**The tensor exchange-correlation kernel and the Dyson equation for the current response**

The current response χ of interacting electrons follows from the response χ_s of the Kohn–Sham system through

χ = χ_s + χ_s (f_H + f_xc) χ, (1)

where every symbol is a tensor in the Cartesian indices and an integral operator in position. Equation (1) is derived first, then reduced for a uniform two-dimensional gas, and then solved in closed form for two electrons in a silicon inversion layer.

**Conventions**

SI units are used, the electron charge is −e, and m is an isotropic in-plane mass. A drive enters as ½(p + a)²/m with a = eA, so a uniform a exerts the force ∂a/∂t. All time-dependent fields are written as vector potentials and vary as exp(−iωt), with ω ≠ 0. The particle current j includes the diamagnetic part, and its linear response is j = χa. The unperturbed state is the ground state, and it carries no current.

**Derivation of the Dyson equation**

The Kohn–Sham electrons do not interact and reproduce the density and current of the interacting system. They feel a + a_H + a_xc. To linear order a_H = f_H j and a_xc = f_xc j, hence

χa = χ_s [a + (f_H + f_xc) χa].

This holds for every a, which gives (1). Where the inverses exist,

f_H + f_xc = χ_s⁻¹ − χ⁻¹. (2)

The Hartree part follows from the pair interaction w(r − r′). Continuity gives the induced density n₁ = ∇·j/(iω). The potential v_H = ∫ w n₁ exerts the force −∇v_H, and the equivalent vector potential obeys −iω a_H = −∇v_H. After one integration by parts,

f_H,ik(r, r′) = −(1/ω²) ∂_i ∂_k w(r − r′). (3)

**Reduction for a uniform sheet**

In a uniform, isotropic gas without a magnetic field, each tensor at wavevector q has one longitudinal component (L, along q) and one transverse component (T). The Fourier transform of (3) is q_i q_k w_q/ω², which is purely longitudinal. Writing f_xc,λ = (q²/ω²) g_λ for λ = L, T gives

χ_λ = χ_s,λ / [1 − (q²/ω²)(w_q δ_λL + g_λ) χ_s,λ]. (4)

For a sheet between two half-spaces of relative permittivities ε₁ and ε₂, w(r) = e²/(4πε₀κr) and w_q = e²/(2ε₀κq), with κ = (ε₁ + ε₂)/2.

The function g_L is the scalar kernel of time-dependent density functional theory. A scalar potential v is equivalent to a_L = qv/ω, and n₁ = q j_L/ω, so the density response is (q²/ω²)χ_L. The same relation holds for the Kohn–Sham system. Inverting (4) for λ = L then gives the scalar Dyson equation with kernel w_q + g_L.

A total transverse vector potential A drives the transverse charge current −e²χ_T A. In a three-dimensional gas without a polarizable background, Maxwell's equations give ω²ε_T = c²q² with ε_T = 1 − e²χ_T/(ε₀ω²). For a sheet, the field decays on side j as exp(−λ_j|z|) with λ_j = √(q² − ε_jω²/c²), and the jump of its slope gives

λ₁ + λ₂ + μ₀e²χ_T = 0.

A bound mode needs λ₁ and λ₂ positive. For real χ_T > 0 all three terms are positive, so no bound transverse mode exists.

**The smallest model: two electrons in two wells**

Two electrons sit in separate parabolic wells in the inversion layer. Their equilibrium positions lie on the x axis at distance d, and u₁ and u₂ are the displacements from them. The well minima are placed so that the static Coulomb force is balanced. Each electron is labelled by its well, and exchange and tunnelling between wells are left out. The Coulomb energy is kept to second order in the displacements. With

k = e²/(4πε₀κd³), k_x = 2k, k_y = −k,

the potential energy for each direction ν = x, y is, apart from a constant,

U_ν = ½mω₀²(u₁ν² + u₂ν²) + ½k_ν(u₁ν − u₂ν)².

The index ν is dropped below where the formulas are the same for both directions. The sum and difference coordinates (u₁ ± u₂)/√2 decouple, with frequencies

Ω₊ = ω₀, Ω₋ = √(ω₀² + 2k_ν/m).

Stability along y requires 2k < mω₀².

**Exact response**

Each well i is driven by a uniform a_i(t). The Hamiltonian is quadratic and the drive is linear in the momenta, apart from a term without operators. The ground state is therefore displaced and boosted without change of shape. The density of each electron moves rigidly, and its integrated current is its mean velocity V_i. The equations of motion give

a = (m − K/ω²)V, K = [[mω₀² + k_ν, −k_ν], [−k_ν, mω₀² + k_ν]].

Thus χ⁻¹ = m − K/ω², and in the two modes

χ± = ω² / [m(ω² − Ω±²)]. (5)

The sum over states gives the same result: the diamagnetic term m⁻¹ plus the paramagnetic term Ω²/[m(ω² − Ω²)].

**Exact Kohn–Sham system**

The ground-state density of one electron is a Gaussian. Its variance along ν is the mean of the two mode variances, ¼(ħ/m)(Ω₊ + Ω₋)/(Ω₊Ω₋). One independent electron in a parabolic well of frequency ω_s has variance ½ħ/(mω_s). Equal densities require

ω_s = Ω₊Ω₋/[½(Ω₊ + Ω₋)]. (6)

A uniform drive moves this Kohn–Sham density rigidly too, so a uniform vector potential in each well reproduces the exact density and current. The response is

χ_s = ω²/[m(ω² − ω_s²)]

times the unit matrix in the well index.

**The kernel in closed form**

Only the interaction between the wells is counted in f_H. Adding the self-repulsion of each electron to f_H would subtract it from f_xc and leave their sum unchanged. Equation (3) gives

f_H = −(k_ν/ω²) [[0, 1], [1, 0]].

Equation (2) then leaves an exchange-correlation part proportional to the unit matrix, f_xc = G_ν/ω², with

G_ν = m[(Ω₊² + Ω₋²)/2 − ω_s²]
= m(Ω₋ − Ω₊)² [½ + Ω₊Ω₋/(Ω₊ + Ω₋)²]. (7)

The second form shows that G_ν > 0 for any k_ν ≠ 0 within the stable range. For weak coupling it tends to ¾k_ν²/(mω₀²). The Hartree part is thus of first order in the Coulomb coupling and the exchange-correlation part of second order. Since k_x = −2k_y, the ratio G_x/G_y tends to 4 in this limit.

In the sum and difference modes, f_H,± = ∓k_ν/ω², and (1) becomes

χ± = χ_s / [1 − (f_H,± + f_xc)χ_s]. (8)

Its poles lie at ω² = ω_s² + (G_ν ∓ k_ν)/m. By (6) and (7) these are Ω₊² and Ω₋², so one Kohn–Sham frequency splits into the two exact ones.

**Numbers**

The silicon side has the static dielectric constant 11.7 (compiled value at 300 K, Ioffe Institute). The assumed model parameters are an oxide permittivity of 4, a mass of 0.2 electron masses, a distance d = 60 nm and a well energy ħω₀ = 1.5 meV. They give κ = 7.85 and k = 8.49 × 10⁻⁴ meV/nm². The results below belong to this model.

Along x, the line joining the wells:
• exact energies: ħΩ₊ = 1.500 meV, ħΩ₋ = 1.883 meV
• Kohn–Sham energy: ħω_s = 1.670 meV
• exchange-correlation stiffness: G_x = 2.87 × 10⁻⁴ meV/nm²

Along y, perpendicular to that line:
• exact energies: ħΩ₊ = 1.500 meV, ħΩ₋ = 1.266 meV
• Kohn–Sham energy: ħω_s = 1.373 meV
• exchange-correlation stiffness: G_y = 1.07 × 10⁻⁴ meV/nm²

The ratio G_x/G_y is 2.67 at this finite coupling.

The distance d between the wells is varied in the plot of G_x and G_y and their weak-coupling limits ¾k_ν²/(mω₀²), with ħω₀ = 1.5 meV, a mass of 0.2 electron masses and κ = 7.85 held fixed. G_x lies below its limit and G_y above, and both approach their limits as d grows. Towards small d the ratio G_x/G_y falls, until the two stiffnesses cross close to the stability limit along y.

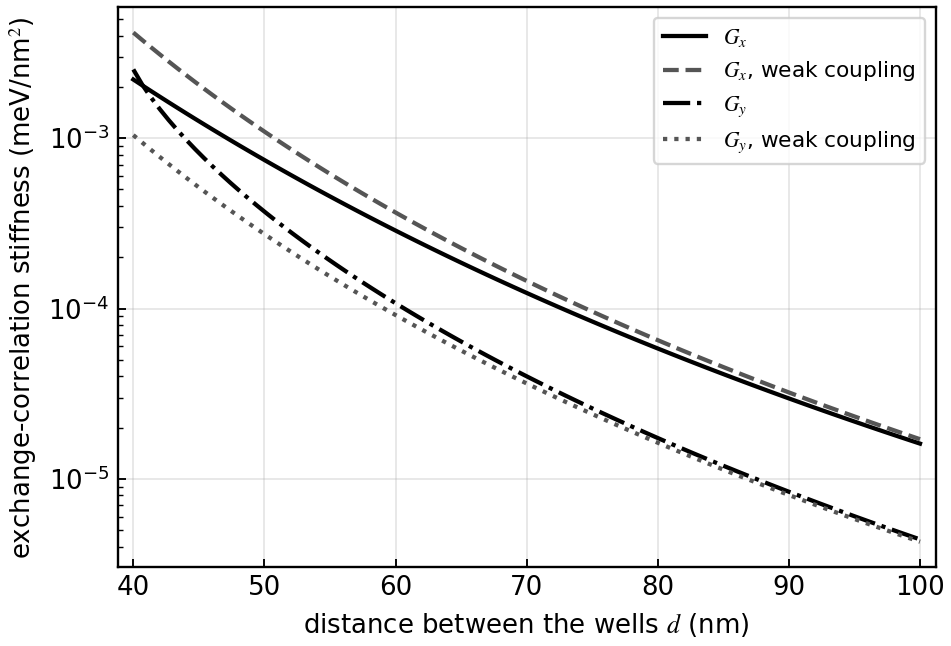

The inverse form of (8) can be followed term by term at ħω = 1 meV for the x difference mode. Here 1/(mχ_s) = −1.788, f_H,₋/m = 0.6471 and f_xc/m = 0.1093. Subtracting the last two from the first gives −2.544, which equals 1/(mχ₋) from (5).

If f_xc is dropped while χ_s is kept, the sum mode moves to 1.463 meV along x and 1.486 meV along y. Both lie below ħω₀. The exact sum mode stays at ω₀ because the Coulomb force depends on u₁ − u₂ alone. This condition, mω_s² − k_ν + G_ν = mω₀², by itself fixes G_ν.

**Comparison with the general statement**

The pair obeys (1) with the same parts as the gas. In both, f_H is −1/ω² times the second derivatives of the interaction, and f_xc is the remaining difference of inverse responses. The kernel is a tensor: its xx and yy blocks differ, and its xy blocks vanish by the symmetry of the pair.

The pair differs from the gas in two respects. First, its Hartree term also acts along y. The pair is not translationally invariant, and its coupling collects waves of all directions,

−∂_y²w(d) = ∫ d²q/(2π)² q_y² w_q exp(iq·d), d = (d, 0),

where waves with q_y ≠ 0 have a longitudinal part along y. For a single plane wave with q along x, q_y = 0 and the Hartree term vanishes for currents along y, as in (4).

Second, ω²f_xc does not depend on frequency in the pair, because the quadratic Hamiltonian moves each density rigidly. The derivation of (4) places no such restriction on g_L(q, ω) and g_T(q, ω).